\section*{Ballistic--diffusive crossover of a copper relay contact: an inverse problem}

\subsection*{Model}

Premises: one clean circular spot of radius $a$ between two copper bodies at room temperature; no adhesion; plastic contact at uniform pressure $H$, so $F=\pi a^2H$; ballistic and diffusive resistances add. Bulk resistivity is $\rho$, mean free path $l$.

\textbf{Ballistic (Sharvin) term.} Take a spherical Fermi surface of radius $k_F$. The opening carries $\pi a^2\cdot\pi k_F^2/(2\pi)^2=k_F^2a^2/4$ channels per spin, each of conductance $e^2/h$. With $\rho=\hbar k_F/(ne^2l)$ and $n=k_F^3/(3\pi^2)$,
\begin{equation}
R_S=\frac{2h}{e^2k_F^2a^2}=\frac{4\rho l}{3\pi a^2}.
\end{equation}

\textbf{Diffusive (Maxwell) term.} The current density $J=I/(2\pi a\sqrt{a^2-r^2})$ makes the spot an equipotential. Its potential, evaluated at the centre of one half-space, is
\begin{equation}
V=\frac{\rho}{2\pi}\int_0^a\frac{J}{r}\,2\pi r\,dr=\frac{\rho I}{4a}.
\end{equation}
Two half-spaces in series give $R_M=\rho/(2a)$.

\textbf{Force law.} Put $f=F/F_0$ with $F_0=1\,\mu$N and eliminate $a$:
\begin{equation}
R=\frac{\alpha}{f}+\frac{\beta}{\sqrt f},\qquad
\alpha=\frac{4\rho lH}{3F_0},\qquad
\beta=\frac{\rho}{2}\sqrt{\frac{\pi H}{F_0}}.
\end{equation}
The terms are equal at $a_c=8l/(3\pi)$, that is, at
\begin{equation}
F_c=F_0\left(\frac{\alpha}{\beta}\right)^2=\frac{64Hl^2}{9\pi}.
\end{equation}
With $s=\sqrt{F/F_c}$ the local exponent is
\begin{equation}
\frac{d\ln R}{d\ln F}=-\frac{2+s}{2(1+s)}.
\end{equation}
It tends to $-1$ for $F\ll F_c$, equals $-3/4$ at $F_c$, and tends to $-1/2$ for $F\gg F_c$.

\subsection*{Problem}

The following four-terminal readings were made up for this exercise and rounded.

\begin{center}
\begin{tabular}{cc}
$F/\mu\mathrm{N}$ & $R/\Omega$\\ \hline
1 & 1.64\\
2 & 0.922\\
5 & 0.468\\
10 & 0.282\\
30 & 0.137\\
100 & 0.0670
\end{tabular}
\end{center}

Each $R$ has an independent relative standard error $\delta=$ 1\,\%, rounding included. A separate reading, also made up, gives $\rho=$ 20 $\Omega\,$nm with relative standard error $\delta_\rho=$ 2\,\%. Forces are taken as error-free at first. Find $F_c$, $H$ and $l$ with their standard errors.

\subsection*{Solution}

\textbf{Fit.} The model is linear in $\alpha,\beta$. Define $u_i=1/(f_iR_i)$, $v_i=1/(\sqrt{f_i}R_i)$ and minimise
\begin{equation}
\chi^2=\frac{1}{\delta^2}\sum_i(1-\alpha u_i-\beta v_i)^2 .
\end{equation}
Setting both derivatives to zero gives
\begin{equation}
G\begin{pmatrix}\alpha\\ \beta\end{pmatrix}=\sum_i\begin{pmatrix}u_i\\ v_i\end{pmatrix},\qquad
G=\sum_i\begin{pmatrix}u_i^2&u_iv_i\\u_iv_i&v_i^2\end{pmatrix}.
\end{equation}
Since the forces differ, the vectors $(u_i,v_i)$ are not all parallel; $G$ is positive definite and the minimum is unique. Result: $\alpha=$ 1.07 $\Omega$, $\beta=$ 0.559 $\Omega$. The minimum $\chi^2=$ 3.02 is below the 4 degrees of freedom (six readings, two parameters).

Force $F$ is varied in the figure, which shows the fitted $R$ and its two terms with $\alpha=$ 1.07 $\Omega$ and $\beta=$ 0.559 $\Omega$ held fixed, together with the readings. The ballistic term is the larger one below the crossing at $F_c$, the diffusive term above it. The readings follow the sum on both sides, while near $F_c$ neither term alone comes close to them.

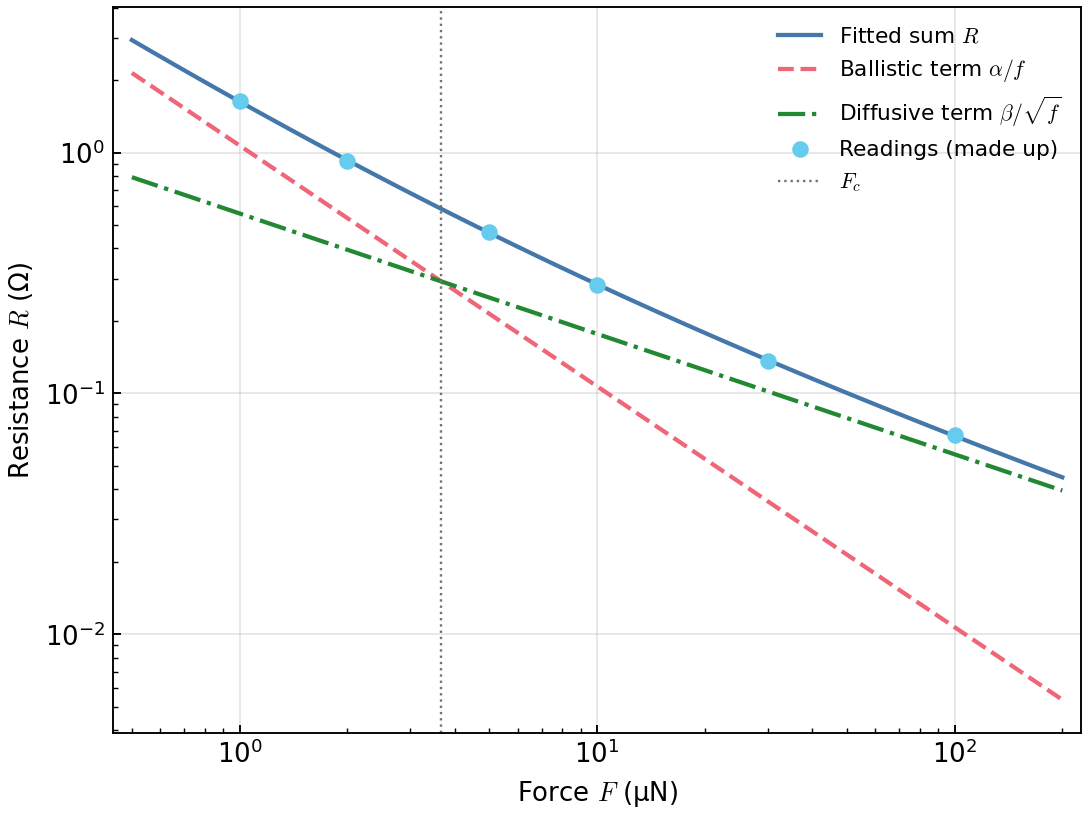

\textbf{Inversion.} Solve the definitions of $\beta$ and $\alpha$ in turn:
\begin{equation}
H=\frac{4F_0\beta^2}{\pi\rho^2},\qquad l=\frac{3\pi\rho\,\alpha}{16\,\beta^2}.
\end{equation}
$F_c$ needs $\alpha/\beta$ but not $\rho$.

\subsection*{Errors}

Let $R_i=R_i^{0}(1+\varepsilon_i)$, where $R_i^0$ obeys the model. To first order the true parameters leave the residual $1-\alpha u_i-\beta v_i=\varepsilon_i$, so the fit shifts by
\begin{equation}
\begin{pmatrix}\Delta\alpha\\ \Delta\beta\end{pmatrix}
=G^{-1}\sum_i\begin{pmatrix}u_i\\v_i\end{pmatrix}\varepsilon_i .
\end{equation}
Independent $\varepsilon_i$ of variance $\delta^2$ give the covariance matrix $C=\delta^2G^{-1}$. Write $c_{\alpha\alpha}=C_{11}/\alpha^2$, $c_{\beta\beta}=C_{22}/\beta^2$, $c_{\alpha\beta}=C_{12}/(\alpha\beta)$. Differentiating the logarithms of $F_c$, $H$ and $l$:
\begin{align}
(\sigma_{F_c}/F_c)^2&=4(c_{\alpha\alpha}+c_{\beta\beta}-2c_{\alpha\beta}),\\
(\sigma_H/H)^2&=4c_{\beta\beta}+4\delta_\rho^2,\\
(\sigma_l/l)^2&=c_{\alpha\alpha}+4c_{\beta\beta}-4c_{\alpha\beta}+\delta_\rho^2 .
\end{align}
All $u_i,v_i$ are positive, hence $c_{\alpha\beta}<0$: the correlation enlarges the errors of $F_c$ and $l$.

\textbf{Force calibration.} If the true forces are $(1+g)F_i$, then $\alpha\to(1+g)\alpha$ and $\beta\to\sqrt{1+g}\,\beta$. Both $F_c$ and $H$ gain the factor $1+g$; $l$ is unchanged.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\ \hline
$F_c/\mu\mathrm{N}$ & 3.67 & 0.17\\
$H/\mathrm{GPa}$ & 0.994 & 0.045\\
$l/\mathrm{nm}$ & 40.4 & 1.6
\end{tabular}
\end{center}

The spot radius at crossover is $a_c=$ 34.3 nm. $F_c$ lies inside the range of applied forces, so the readings sample both sides of the crossover. The error of $\rho$ contributes more to the variance of $H$ than the resistance readings do. These values belong to the made-up data set.